# Width scaling of nucleation between absorbing growth lines

## Statement

A strip of non-growth surface lies between two parallel lines on which a film grows. Atoms that the deposition chemistry releases on the strip diffuse until they reach a line or join a stable island. The deposition counts as area selective as long as the strip carries no stable island.

**Premises.**

1. *Geometry.* The strip occupies $-b<x<b$, with width $w=2b$, and has length $\ell$ along the lines. Its edges are fixed, no atoms cross its two ends, and it is empty at the start.
2. *Supply.* Mobile single atoms (monomers) appear at a uniform, constant rate $F$ per area. Their number per area, $c$, is small compared with the density of adsorption sites, and $F$ does not depend on $c$.
3. *Transport.* Monomers obey Fick's law with a constant diffusion coefficient $D$.
4. *Perfect sinks.* The growth lines absorb every monomer that reaches them, so that $c=0$ at $x=\pm b$.
5. *No other loss.* Monomers do not desorb. Atoms held in unstable clusters or used up in nucleation are left out of the monomer balance, and the strip carries no stable island yet.
6. *Nucleation law.* Clusters of up to $i$ atoms are unstable and clusters of $i+1$ atoms are stable, where the critical size $i\ge1$ is an integer. Stable clusters form at random, at the local and instantaneous rate $KDc^{\,i+1}$ per area. The constant $K$ has the dimension of length to the power $2i-2$.

**Result.** The monomer density tends to the steady profile

$$c_0(x)=\frac{F}{2D}\left(b^2-x^2\right)=c_m\left(1-u^2\right),\qquad u=\frac{x}{b},\qquad c_m=\frac{Fw^2}{8D}. \tag{1}$$

In this state the strip nucleates at the rate per length

$$J=KD\left(\frac{F}{2D}\right)^{i+1}\left(\frac{w}{2}\right)^{2i+3}B\!\left(\tfrac12,\,i+2\right), \tag{2}$$

where $B(p,q)=\int_0^1 v^{p-1}(1-v)^{q-1}\,dv$ is the beta function. At fixed $F$, $D$ and $K$ the rate therefore scales as $w^{2i+3}$. By premise 5, $J$ is the rate at which the first stable island appears.

**Corollaries.** Write $B_i$ for $B(\tfrac12,i+2)$.

(a) If the first island forms in the steady state (1), its position is distributed symmetrically about the centre line, with the root-mean-square distance

$$x_{\rm rms}=\frac{w}{2\sqrt{2i+5}}. \tag{3}$$

(b) The probability that the strip is still free of islands after a time $t$ in the steady state is

$$P=e^{-M},\qquad M=J\ell t. \tag{4}$$

(c) For a dose $\Theta=Ft$ of atoms per area, this probability is at least a prescribed value $P_*$, with $0<P_*<1$, if and only if $w\le w_*$, where

$$w_*=2\left[\frac{2\ln(1/P_*)}{KB_i\,\ell\,\Theta}\left(\frac{2D}{F}\right)^{i}\right]^{1/(2i+3)}. \tag{5}$$

## Proof

### Step 1. The steady profile

The supply, the initial state and the boundary conditions are uniform along the lines, so $c$ is a function of $x$ and $t$. The monomer current is $-D\,\partial c/\partial x$ by premise 3. Conservation of monomers, with the source of premise 2 and no loss in the interior, gives

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}+F,\qquad c(\pm b,t)=0. \tag{6}$$

In a steady state $c''=-F/D$, where a prime denotes $d/dx$. Two integrations give

$$c=-\frac{Fx^2}{2D}+A_1x+A_0 .$$

The difference of the two boundary conditions gives $A_1=0$, and their sum gives $A_0=Fb^2/2D$. The steady solution is thus unique and equals (1). Its maximum, on the centre line, is $Fb^2/2D=Fw^2/8D$.

The current into the right-hand line is $-Dc_0'(b)=Fb$ per length, and the left-hand line receives the same. Together they take up $Fw$, the whole supply to the strip.

### Step 2. Approach to the steady profile

The deficit $\delta=c_0-c$ obeys the diffusion equation without a source and vanishes at both edges. Suppose that $0\le c\le c_0$ at $t=0$, which includes the empty strip. Then $0\le\delta\le c_0$ at that time.

To bound the later deficit, compare the parabola with a cosine. Euler's product for the cosine gives

$$\frac{\cos(\pi u/2)}{1-u^2}=\prod_{m=1}^{\infty}\left(1-\frac{u^2}{(2m+1)^2}\right).$$

For $|u|\le1$ each factor is positive and decreases as $|u|$ grows. The quotient therefore falls from 1 at $u=0$ to its limit at $|u|=1$, which is $\pi/4$ by l'Hôpital's rule. Hence

$$\cos\frac{\pi u}{2}\;\le\;1-u^2\;\le\;\frac4\pi\cos\frac{\pi u}{2}. \tag{7}$$

The function $(4/\pi)\,c_m\cos(\pi u/2)\,e^{-t/t_0}$ solves the source-free diffusion equation and vanishes at the edges if

$$t_0=\frac{w^2}{\pi^2D}.$$

By the right-hand inequality in (7) it lies above $\delta$ at $t=0$. The maximum principle for the diffusion equation states that two solutions ordered at the initial time and on the boundary stay ordered. Applying it, and then the left-hand inequality in (7), gives

$$0\le\delta(x,t)\le\frac4\pi\,c_0(x)\,e^{-t/t_0}. \tag{8}$$

The relative deviation from (1) thus decays across the whole strip at least as fast as $(4/\pi)e^{-t/t_0}$.

### Step 3. Integration of the nucleation rate

The rate per length is the integral of the rate per area across the strip. Inserting (1) into premise 6 and substituting $x=bu$ gives

$$J=\int_{-b}^{b}KD\,c_0^{\,i+1}\,dx=KD\left(\frac{F}{2D}\right)^{i+1}b^{2i+2}\;b\,I_{i+1},$$

where

$$I_n=\int_{-1}^{1}\left(1-u^2\right)^n du .$$

The integrand is even, so $I_n$ is twice the integral from 0 to 1. With $v=u^2$ and $du=dv/(2\sqrt v)$,

$$I_n=\int_0^1v^{-1/2}(1-v)^n\,dv=B\!\left(\tfrac12,\,n+1\right).$$

Setting $n=i+1$ and $b=w/2$ proves (2).

The number $I_{i+1}$ does not contain $w$, so the exponent can be read off the prefactor. Each of the $i+1$ factors of the density contributes $w^2$, and the width of the region of integration contributes one more power:

$$\frac{d\ln J}{d\ln w}=2(i+1)+1=2i+3 .$$

The mean rate per area, $J/w$, accordingly scales as $w^{2i+2}$.

### Step 4. The coefficient in closed form

For $n\ge1$, integrate $I_n$ by parts, with $u$ as the antiderivative of 1. The boundary term vanishes, and writing $u^2=1-(1-u^2)$ gives

$$I_n=2n\int_{-1}^{1}u^2\left(1-u^2\right)^{n-1}du=2n\left(I_{n-1}-I_n\right).$$

Solving for $I_n$ gives the recurrence

$$I_n=\frac{2n}{2n+1}\,I_{n-1},\qquad I_0=2. \tag{9}$$

The product of the numerators up to $n$ is $2^nn!$, and that of the denominators is $(2n+1)!/(2^nn!)$. Hence $I_n=2^{2n+1}(n!)^2/(2n+1)!$, and

$$B_i=\frac{2^{2i+3}\,[(i+1)!]^2}{(2i+3)!}.$$

For $i=1,2,3$ this equals $16/15$, $32/35$ and $256/315$, and the corresponding width exponents are 5, 7 and 9.

### Step 5. Position of the first island

The probability that the first island forms in a given interval is proportional to the nucleation rate in that interval. For an island that forms in the steady state (1), the normalised density of $u$ is therefore

$$p(u)=\frac{\left(1-u^2\right)^{i+1}}{B_i}. \tag{10}$$

It is even, so the mean of $u$ is zero. Writing again $u^2=1-(1-u^2)$ and using (9),

$$\langle u^2\rangle=1-\frac{I_{i+2}}{I_{i+1}}=1-\frac{2i+4}{2i+5}=\frac1{2i+5}. \tag{11}$$

Multiplying the square root by $b$ proves (3). For nucleation in the steady state, the ratio $x_{\rm rms}/w$ is thus fixed by $i$.

### Step 6. Survival probability and limiting width

A strip that is free of islands at time $t$ acquires one in the next interval $dt$ with probability $J\ell\,dt$. Thus $dP/dt=-J\ell P$ with $P(0)=1$, and the solution is (4). The argument uses the rate on an island-free strip throughout, so it holds for $M>1$ as well as for $M<1$.

To express $M$ through the dose, take one factor $F/2D$ out of (2) and use $Ft=\Theta$:

$$M=\tfrac12\,KB_i\,\ell\,\Theta\left(\frac{F}{2D}\right)^{i}\left(\frac w2\right)^{2i+3}. \tag{12}$$

The condition $P\ge P_*$ is equivalent to $M\le\ln(1/P_*)$. Since $M$ increases strictly with $w$, solving the equality for $w$ proves (5).

At fixed dose the limiting width varies as $(D/F)^{i/(2i+3)}$. At fixed flux it varies as $(K\ell\Theta)^{-1/(2i+3)}$. Halving the width therefore multiplies the dose that can be supplied at a given $P_*$ by $2^{2i+3}$.

## Bounds for relaxed premises

### Desorption and consumption by nucleation

Let monomers desorb with a mean residence time $\tau$, and let each nucleation event remove $i+1$ of them from the balance. A steady density $c\ge0$ then obeys

$$Dc''+F-L=0,\qquad L=\frac c\tau+(i+1)KDc^{\,i+1},\qquad c(\pm b)=0 .$$

A function that vanishes at both edges and has a non-positive second derivative is concave, and hence non-negative between the edges. This fact is used twice.

First, $D(c_0-c)''=-L\le0$, so $c\le c_0\le c_m$. Because $L$ increases with $c$, it follows that $L\le\eta F$, with

$$\eta=\frac{w^2}{8D\tau}+\frac{(i+1)KDc_m^{\,i+1}}{F}. \tag{13}$$

Second, $D\,[c-(1-\eta)c_0]''=L-\eta F\le0$, so $c\ge(1-\eta)c_0$.

For $\eta<1$ both bounds on $c$ are non-negative and may be raised to the power $i+1$ and integrated. The rate $J_L$ in the presence of the losses then satisfies

$$(1-\eta)^{i+1}J\le J_L\le J. \tag{14}$$

By Bernoulli's inequality, $(1-\eta)^{i+1}\ge1-(i+1)\eta$. The two losses thus lower the rate by a fraction of at most $(i+1)\eta$.

### Change of the exponent by desorption

Keep desorption as the single loss, and define the diffusion length $\lambda=\sqrt{D\tau}$ and the ratio $s=b/\lambda$. The equation $Dc''-c/\tau+F=0$ has the constant solution $F\tau$ and the even homogeneous solution $\cosh(x/\lambda)$. The combination that vanishes at the edges is

$$c_\tau=F\tau\left[1-\frac{\cosh su}{\cosh s}\right],\qquad F\tau=\frac{2c_m}{s^2}. \tag{15}$$

For small $s$, the series of the two hyperbolic cosines give

$$1-\frac{\cosh su}{\cosh s}=\frac{s^2}{2}\left(1-u^2\right)-\frac{s^4}{24}\left(1-u^2\right)\left(5-u^2\right)+O(s^6),$$

so that $c_\tau=c_0\,[1-s^2(5-u^2)/12+O(s^4)]$. Raising this to the power $i+1$ multiplies the correction by $i+1$, and integration across the strip averages it with the weight (10). With (11), the rate $J_\tau$ becomes

$$\frac{J_\tau}{J}=1-\frac{(i+1)(5i+12)}{6(2i+5)}\,s^2+O(s^4). \tag{16}$$

Since $s$ is proportional to $w$, the logarithmic slope is

$$\frac{d\ln J_\tau}{d\ln w}=2i+3-\frac{(i+1)(5i+12)}{3(2i+5)}\,s^2+O(s^4).$$

For $s\to\infty$ the bracket in (15) stays between 0 and 1 and tends to 1 at each interior point. By dominated convergence, $J_\tau$ is then asymptotic to $KD(F\tau)^{i+1}w$. The law $w^{2i+3}$ thus belongs to $w\ll2\lambda$, and it gives way to a rate linear in $w$ for $w\gg2\lambda$.

### Pulsed supply

To describe atomic layer deposition, let the supply equal $F$ during one pulse of duration $t_p$ in each cycle and vanish during the rest of the cycle. The other premises are kept, with the same $D$ and $K$ throughout. The source never exceeds $F$ and the strip starts empty, so the maximum principle gives $0\le c\le c_0$ at all times. Inequality (8) therefore applies to each pulse, with $t$ counted from its start.

During a pulse, (8) and Bernoulli's inequality give

$$1-\frac4\pi(i+1)\,e^{-t/t_0}\le\left(\frac{c}{c_0}\right)^{i+1}\le1 .$$

Between pulses $c$ itself obeys the source-free equation, and the comparison of Step 2 applies to it. At a time $t'$ after the end of a pulse,

$$0\le\left(\frac{c}{c_0}\right)^{i+1}\le\frac{c}{c_0}\le\frac4\pi\,e^{-t'/t_0}.$$

Multiply both chains by $KDc_0^{\,i+1}$ and integrate over the width and over one cycle. The time integral of each exponential is at most $t_0$. The nucleation rate per length integrated over a cycle, $Q$, therefore obeys

$$1-\frac4\pi(i+1)\frac{t_0}{t_p}\;\le\;\frac{Q}{Jt_p}\;\le\;1+\frac4\pi\,\frac{t_0}{t_p}. \tag{17}$$

For $N$ cycles, Step 6 gives $M$ as $\ell$ times the sum of the $N$ values of $Q$. When $t_p\gg(i+1)t_0$, equations (4) and (5) hence apply with $t=Nt_p$, and the relative error of $M$ is bounded by (17). The flux that enters is the one during the pulse. If the pulse fills a fraction $f$ of the cycle, inserting the mean flux $fF$ and the full time $Nt_p/f$ would multiply $M$ by the spurious factor $f^{\,i}$.

## A model for the constant K

Let the surface have one adsorption site per area $\Omega$. Let unstable clusters of $j$ atoms be immobile and in local equilibrium with the monomers at temperature $T$, with statistical weight 1 and binding energy $E_j$. This energy is counted positive relative to $j$ separate monomers, with $E_1=0$. For a dilute lattice gas the law of mass action gives the cluster densities $\rho_j$ as

$$\rho_j\Omega=(c\,\Omega)^j\,e^{E_j/k_BT}.$$

Let each cluster capture monomers at the rate $\sigma Dc$, with a constant capture number $\sigma$. Stable clusters then form at the rate $\sigma Dc\,\rho_i$ per area. This is the law of premise 6, with

$$K=\sigma\,\Omega^{\,i-1}e^{E_i/k_BT}. \tag{18}$$

For $i\ge2$, detailed balance fixes the rate $\gamma$ at which a critical cluster loses an atom: $\gamma\rho_i=\sigma Dc\,\rho_{i-1}$. The ratio of its growth rate to its decay rate is therefore

$$r=\frac{\sigma Dc}{\gamma}=\frac{\rho_i}{\rho_{i-1}}=c\,\Omega\,e^{(E_i-E_{i-1})/k_BT}. \tag{19}$$

Growth is a small drain on the critical clusters, compared with their decay, when $r\ll1$.

## Illustration: Pd on graphite between Pd contacts

Take a graphite gap between two Pd contacts, modelled as perfect sinks, with Pd monomers and the critical size $i=3$. Equation (2) becomes

$$J=\frac{256}{315}\,KD\left(\frac{F}{2D}\right)^4\left(\frac w2\right)^9 .$$

The contacts are 10 µm long. The process runs at 450 K for 200 cycles, each with a pulse of 1 s.

The adsorption sites are assumed to form a triangular lattice with the lattice constant of graphite, $a$ = 2.461 Å (compiled value, Wikipedia, for room temperature, used here unchanged). The area per site is then $\Omega=\sqrt3\,a^2/2$ = 0.0525 nm².

The following parameters are assumed, so the results are those of the model and not measured properties of Pd on graphite:

- supply during a pulse, $F$ = 0.1 nm⁻² s⁻¹;
- diffusion coefficient, $D$ = 10⁻⁶ cm²/s;
- capture number, $\sigma$ = 3;
- binding energies, $E_2$ = 0.2 eV and $E_3$ = 0.6 eV;
- residence time, used for the bound on the losses, $\tau$ = 0.1 s.

Equation (18) gives $K$ = 4.33 × 10⁴ nm⁴, and the dose is $\Theta=FNt_p$ = 20 nm⁻². Equations (1), (2) and (4) give the following values.

| $w$ (nm) | $c_m$ (nm⁻²) | $J$ (µm⁻¹ s⁻¹) | $M$ | $P$ |
|---|---|---|---|---|
| 100 | 1.25 × 10⁻⁶ | 4.29 × 10⁻⁷ | 8.59 × 10⁻⁴ | 0.999 |
| 150 | 2.81 × 10⁻⁶ | 1.65 × 10⁻⁵ | 0.0330 | 0.968 |
| 200 | 5.00 × 10⁻⁶ | 2.20 × 10⁻⁴ | 0.440 | 0.644 |
| 250 | 7.81 × 10⁻⁶ | 0.00164 | 3.28 | 0.038 |

The site occupancy $c_m\Omega$, the ratio $r$, the loss parameter $\eta$ and the time $t_0$ all increase with $w$, so it suffices to evaluate them for the widest gap. On its centre line the occupancy is 4.1 × 10⁻⁷ and $r$ = 0.012, both small compared with 1. The diffusion length is $\lambda$ = 3.16 µm, and (13) gives $\eta$ = 7.8 × 10⁻⁴. By (14), desorption and consumption lower the steady rate by at most 0.31 %. The relaxation time is $t_0$ = 6.3 × 10⁻⁵ s, so by (17) the pulsed supply changes $M$ by at most 0.032 %.

From the narrowest gap to the widest, the width grows by a factor of 2.5 and the nucleation rate by a factor of 3810. In the gap of 200 nm, (3) places a first island that forms in the steady state at a root-mean-square distance of 30.2 nm from the centre line. By (10), it lies in the middle half of the gap with probability 0.90.

For an island-free probability of $P_*$ = 0.99, equation (5) gives the limiting width $w_*$ = 131 nm. For $i=3$ this width varies as $F^{-1/3}$ at fixed dose. Supplying the same dose at one eighth of the flux, in pulses eight times as long, therefore doubles it to 263 nm.

The width $w$ is varied in the plot, which shows $M$ from (12) for both fluxes, with $i=3$, $\ell$ = 10 µm and $\Theta$ = 20 nm⁻² held fixed. On logarithmic axes the law $M\propto w^9$ is a straight line of slope 9, and the smaller flux lowers it by a factor of 512. Each line crosses the level $\ln(1/P_*)$ at its limiting width, below which the gap stays free of islands with a probability greater than 0.99.

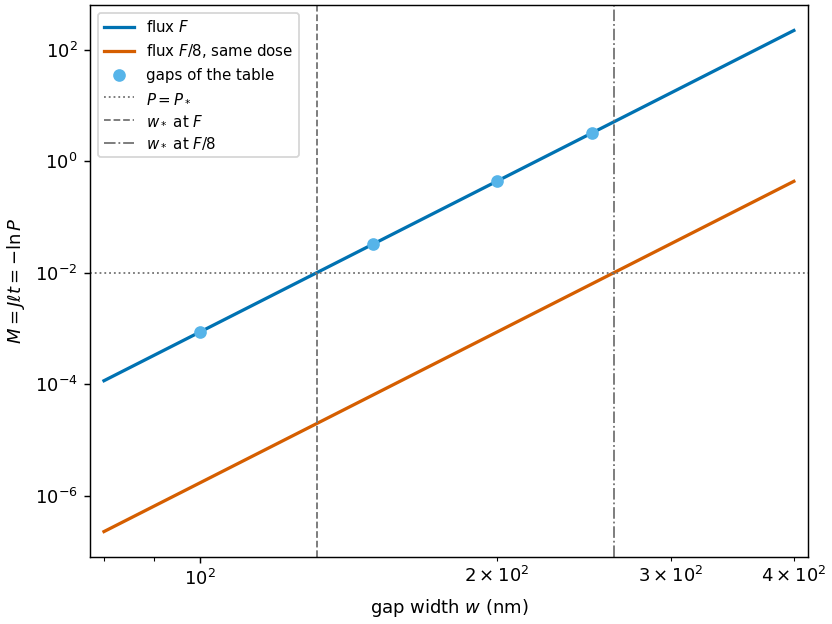

